\section*{Hittorf analysis of an HCl cell: transference number without the stock molality}

A solution of HCl in water fills three connected compartments. A hydrogen-evolving platinum cathode stands in one end compartment and a silver anode in the other. The task is to infer the transference number of H$^+$ and the original molality of the acid from the charge passed and from an analysis of the end compartments. The middle compartment then serves as a test.

\subsection*{Conventions and premises}

The charge $Q>0$ flows through the solution from anode to cathode, and $F$ is the Faraday constant. Losses of acid are counted as positive numbers $L$, changes of content as signed numbers $\Delta n$. The transference numbers $t_+$ and $t_-$ are the fractions of the current carried by cation and anion relative to the water, where the composition is uniform. H$^+$ and Cl$^-$ are taken as the only carriers, so $t_++t_-=1$.

The electrode reactions are
\begin{equation}
2\,\mathrm{H^+}+2\,e^-\rightarrow \mathrm{H_2},\qquad
\mathrm{Ag}+\mathrm{Cl^-}\rightarrow \mathrm{AgCl}+e^- .
\end{equation}
We assume that they take up the whole current, that the hydrogen leaves without carrying water away, and that the silver chloride stays on the anode. The drained liquids then contain water and HCl. We also assume that the solution at the two boundaries of the middle compartment keeps its original molality $m_0$ throughout the run.

\subsection*{The mass balance}

Take first a salt with cation charge number $z_+$ between two electrodes that are both reversible to the cation. Per fixed amount of solvent, the anode reaction adds $Q/(z_+F)$ of cation to its compartment, and migration removes $t_+Q/(z_+F)$. At the cathode both signs are reversed. Hence
\begin{equation}
\Delta n_+^{\rm anode}=+\frac{t_-Q}{z_+F},\qquad
\Delta n_+^{\rm cathode}=-\frac{t_-Q}{z_+F},\qquad
\Delta n_+^{\rm middle}=0 .
\end{equation}
The middle compartment is unchanged because as much cation enters at one boundary as leaves at the other.

In the HCl cell the platinum cathode exchanges the cation, but the silver anode exchanges the anion. The anode line therefore has to be drawn up anew. With $q=Q/F$ the ledger is as follows.

\begin{center}
\begin{tabular}{llll}
Compartment and ion & Electrode & Migration & Sum\\ \hline
anode, H$^+$ & $0$ & $-t_+q$ & $-t_+q$\\
anode, Cl$^-$ & $-q$ & $+t_-q$ & $-t_+q$\\
cathode, H$^+$ & $-q$ & $+t_+q$ & $-t_-q$\\
cathode, Cl$^-$ & $0$ & $-t_-q$ & $-t_-q$
\end{tabular}
\end{center}

In each compartment the two ions change by the same amount, as electroneutrality demands. Both end compartments lose acid:
\begin{equation}
L_a=t_+q,\qquad L_c=t_-q,\qquad L_a+L_c=q .
\end{equation}
The cathode line is the one for a cation-reversible electrode with $z_+=1$. The anode line differs from its cation-reversible counterpart by $q$, since silver supplies no cation to the solution.

\subsection*{Why the water is weighed}

Water may drift between compartments during the run. Let a compartment hold a mass $w_i$ of water at the start and $w$ at the end. The water that enters carries acid of molality $m_0$ with it, because the boundary solution has that composition. The final acid content is therefore
\begin{equation}
n=m_0w_i+m_0(w-w_i)-L=m_0w-L .
\end{equation}
The initial water mass has dropped out. The loss per fixed amount of water follows from the final water mass alone:
\begin{equation}
L=m_0w-n,\qquad w=g-Mn ,
\end{equation}
where $g$ is the mass of the drained solution and $M$ the molar mass of HCl.

\subsection*{The problem}

The readings below were made for this exercise and rounded as laboratory data are. The charge is $Q=288.0$~C, and the mass of an HCl molecule is 36.46~amu. The label of the stock bottle is lost, so $m_0$ is unknown.

\begin{center}
\begin{tabular}{lll}
Compartment & Solution $g$ (g) & HCl $n$ (mmol)\\ \hline
anode & 112.40 & 8.868\\
middle & 95.20 & 9.602\\
cathode & 108.60 & 10.441
\end{tabular}
\end{center}

The standard uncertainties are $\sigma_g=0.02$~g for each mass, $\sigma_n=0.005$~mmol for each titration and $\sigma_Q=0.3$~C for the charge. All errors are independent. Find $t_+$ and $m_0$ with their uncertainties, and decide whether the middle compartment agrees with the premises.

\subsection*{Solving for the two unknowns}

The end compartments give two equations:
\begin{equation}
n_a=m_0w_a-t_+q,\qquad n_c=m_0w_c-(1-t_+)q .
\end{equation}
Their sum does not contain $t_+$. With $W=w_a+w_c$ it gives
\begin{equation}
m_0=\frac{q+n_a+n_c}{W}.
\end{equation}
We put this into the anode equation and write $a=w_a/W$ and $c=w_c/W$ for the shares of water, so that $a+c=1$:
\begin{equation}
t_+=\frac{m_0w_a-n_a}{q}=a+\frac{a\,n_c-c\,n_a}{q}.
\end{equation}

Now the numbers. The charge corresponds to $q=2.985$~mmol. Subtracting the acid from the solution masses leaves $w_a=112.08$~g and $w_c=108.22$~g of water. The molality is
\begin{equation}
m_0=101.20\ \mathrm{mmol/kg}.
\end{equation}
The losses are $L_a=2.474$~mmol and $L_c=0.511$~mmol, and the transference numbers are
\begin{equation}
t_+=0.8289,\qquad t_-=0.1711.
\end{equation}

\subsection*{What a wrong stock molality would do}

Suppose the bottle had carried a label and we had used each end compartment by itself. The two estimates would be
\begin{equation}
t_+^{(a)}=\frac{m_0w_a-n_a}{q},\qquad
t_+^{(c)}=1-\frac{m_0w_c-n_c}{q}.
\end{equation}
An error $\delta m_0$ of the label raises the first by $w_a\delta m_0/q$ and lowers the second by $w_c\delta m_0/q$. The combination $c\,t_+^{(a)}+a\,t_+^{(c)}$ is free of this error, because $c\,w_a=a\,w_c$. Written out, it is the solution for $t_+$ found above. The two-compartment estimate is thus the weighted mean from which the stock molality cancels.

How does the inferred $t_+$ depend on the molality written on the label? The plot shows the two single-compartment estimates and their weighted mean $c\,t_+^{(a)}+a\,t_+^{(c)}$ against that molality, with the charge held at 288.0 C and the end-compartment readings at their values in the table. The single estimates run in opposite directions and cross at $m_0=$ 101.20 mmol/kg, while the weighted mean stays at 0.8289 for every label.

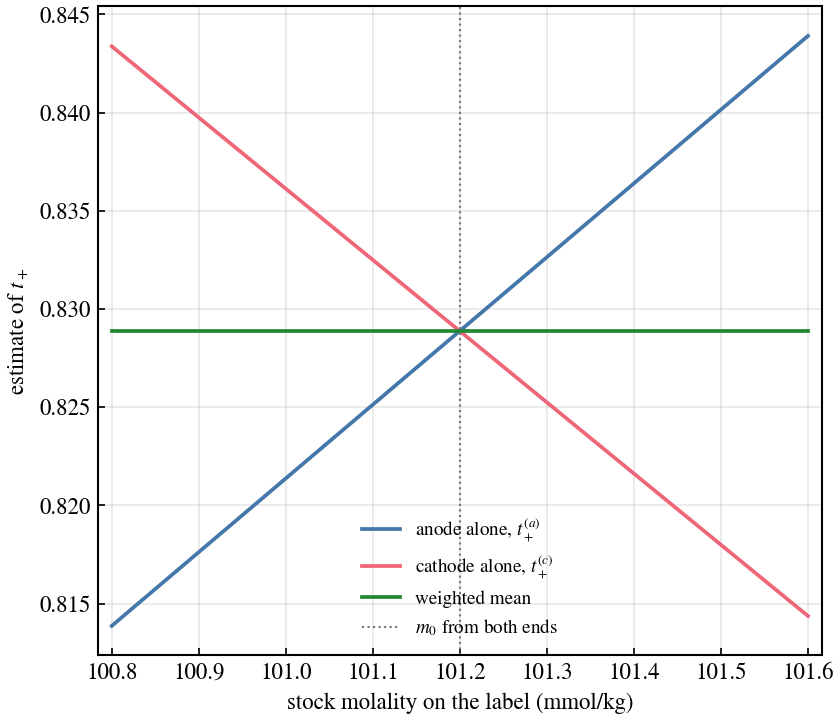

For an assumed label error of 0.1\,\% the anode estimate shifts by 0.0038. This is more than twice the standard uncertainty of $t_+$ derived in the next section.

\subsection*{How errors in the data carry through}

A titration error enters twice, through $n$ and through the water mass $w=g-Mn$. To keep track of this, we vary the two balances to first order:
\begin{align}
w_a\,\delta m_0-q\,\delta t_+-t_+\,\delta q&=\varepsilon_a,\\
w_c\,\delta m_0+q\,\delta t_+-t_-\,\delta q&=\varepsilon_c,
\end{align}
with the combined reading error of a compartment
\begin{equation}
\varepsilon=(1+Mm_0)\,\delta n-m_0\,\delta g .
\end{equation}
Adding the two lines gives the error of the molality:
\begin{equation}
\delta m_0=\frac{\varepsilon_a+\varepsilon_c+\delta q}{W}.
\end{equation}
Inserting it into the first line gives the error of the transference number:
\begin{equation}
\delta t_+=\frac{a\,\varepsilon_c-c\,\varepsilon_a+(a-t_+)\,\delta q}{q}.
\end{equation}
Too high an acid reading at the anode lowers $t_+$, and too high a reading at the cathode raises it. An error in the charge enters with the factor $a-t_+$, which would vanish if the anode's share of the water equalled $t_+$.

The errors are independent, so their variances add. With $\sigma_q=\sigma_Q/F$,
\begin{align}
\sigma_\varepsilon^2&=(1+Mm_0)^2\sigma_n^2+m_0^2\sigma_g^2,\\
\sigma_{m}^2&=\frac{2\sigma_\varepsilon^2+\sigma_q^2}{W^2},\\
\sigma_t^2&=\frac{(a^2+c^2)\,\sigma_\varepsilon^2+(a-t_+)^2\sigma_q^2}{q^2}.
\end{align}
The readings give $\sigma_\varepsilon=0.0054$~mmol and $\sigma_q=0.0031$~mmol. The results are
\begin{equation}
\sigma_m=0.04\ \mathrm{mmol/kg},\qquad \sigma_t=0.0013.
\end{equation}
The analysis of the liquids contributes 0.0013 to $\sigma_t$ and the charge 0.0003, added in quadrature. A better titration therefore helps more than a better charge measurement.

For fixed reading errors, water shares and $t_+$, the uncertainty $\sigma_t$ is inversely proportional to the charge. The charge is bounded, however, since no compartment can lose more acid than its water held at molality $m_0$. For the anode compartment this requires
\begin{equation}
Q<\frac{F\,m_0w_a}{t_+}=1320\ \mathrm{C}.
\end{equation}
The corresponding bound for the cathode compartment, $F m_0w_c/t_-$, is higher here.

\subsection*{The middle compartment as a test}

The middle readings have not been used so far. They give the molality $m_m=n_m/w_m=101.23$~mmol/kg. The premises predict $m_m=m_0$, so we look at the difference
\begin{equation}
d=m_m-m_0,\qquad
\sigma_d^2=\frac{\sigma_\varepsilon^2}{w_m^2}+\sigma_m^2 .
\end{equation}
The two variances add because $m_m$ and $m_0$ come from separate readings. We find $d=0.034$~mmol/kg with $\sigma_d=0.068$~mmol/kg. The difference is smaller than its standard uncertainty, so the data agree with an unchanged middle compartment.

How much mixing could such a test overlook? Let the anode and cathode compartments pass parts $\ell_a\ge0$ and $\ell_c\ge0$ of their acid deficits to the middle, with the water masses unchanged. Then $n_a$ and $n_c$ are too high by these amounts, and $n_m$ is too low by their sum. The error formulas give
\begin{equation}
\delta d=-(\ell_a+\ell_c)\left(\frac1{w_m}+\frac1W\right),\qquad
\delta t_+=\frac{a\,\ell_c-c\,\ell_a}{q}.
\end{equation}
The difference $d$ responds to the sum of the two deficits, while $t_+$ responds to a weighted difference. For a given $\delta d$ the bias is largest when all the mixing happens at one end:
\begin{equation}
|\delta t_+|\le\frac{\max(a,c)}{q}\,
\frac{|\delta d|}{1/w_m+1/W}.
\end{equation}
Mixing that shifts $d$ by one $\sigma_d$ can thus bias $t_+$ by at most 0.0008, which is less than $\sigma_t$.

\subsection*{Should the middle readings enter the fit?}

Once the test is passed, all three compartments can be fitted together. We hold $q$ at its measured value and use the unknowns $m_0$ and $s=t_+q$. The water masses are those computed from the readings, and the three residuals get equal weight:
\begin{equation}
(w_am_0-s-n_a)^2+(w_cm_0+s-q-n_c)^2+(w_mm_0-n_m)^2\rightarrow\min .
\end{equation}
Setting the derivative with respect to $s$ to zero makes the first two residuals equal:
\begin{equation}
s=\tfrac12\left[(w_a-w_c)\,m_0+n_c-n_a+q\right].
\end{equation}
The derivative with respect to $m_0$ then gives
\begin{equation}
m_0^{\rm fit}=\frac{\tfrac12W(q+n_a+n_c)+w_mn_m}{D},\qquad
D=\tfrac12W^2+w_m^2 .
\end{equation}
This is a weighted mean of the two molalities found before, with weights $W^2/2$ and $w_m^2$. Its value is 101.21~mmol/kg.

The middle readings reach $t_+$ through the product $(w_a-w_c)m_0$ alone. If the end compartments hold equal masses of water, they have no influence on $t_+$ at all. In the present data the fit moves $t_+$ by less than a hundredth of $\sigma_t$. The middle compartment thus improves the molality and tests the premises, while the information on $t_+$ sits in the two ends.

\subsection*{From the transference number to the mobility ratio}

In a field $E$ the ions of a uniform solution drift relative to the water with speeds $u_+E$ and $u_-E$. H$^+$ and Cl$^-$ have equal concentrations and equal charge magnitudes, so their shares of the current are in the ratio of the mobilities:
\begin{equation}
r=\frac{u_+}{u_-}=\frac{t_+}{1-t_+},\qquad
\sigma_r=\frac{\sigma_t}{(1-t_+)^2}.
\end{equation}
The second relation follows from $dr/dt_+=1/(1-t_+)^2$. The data give $r=4.84$ with $\sigma_r=0.05$. The relative uncertainty of $r$ is that of $t_+$ multiplied by $1/(1-t_+)=5.8$, because the ratio depends on the small loss at the cathode.

\subsection*{Answer}

\begin{equation}
t_+=0.8289\pm0.0013,\qquad
m_0=(101.20\pm0.04)\ \mathrm{mmol/kg}.
\end{equation}
Both values come from the two end compartments and the charge, with one standard uncertainty. To check the algebra, insert them into the forward formula for the anode reading,
\begin{equation}
n_a=\frac{m_0g_a-t_+q}{1+m_0M},
\end{equation}
which follows from the anode balance with $w_a=g_a-Mn_a$. With unrounded parameters it returns 8.868~mmol, the value in the data table.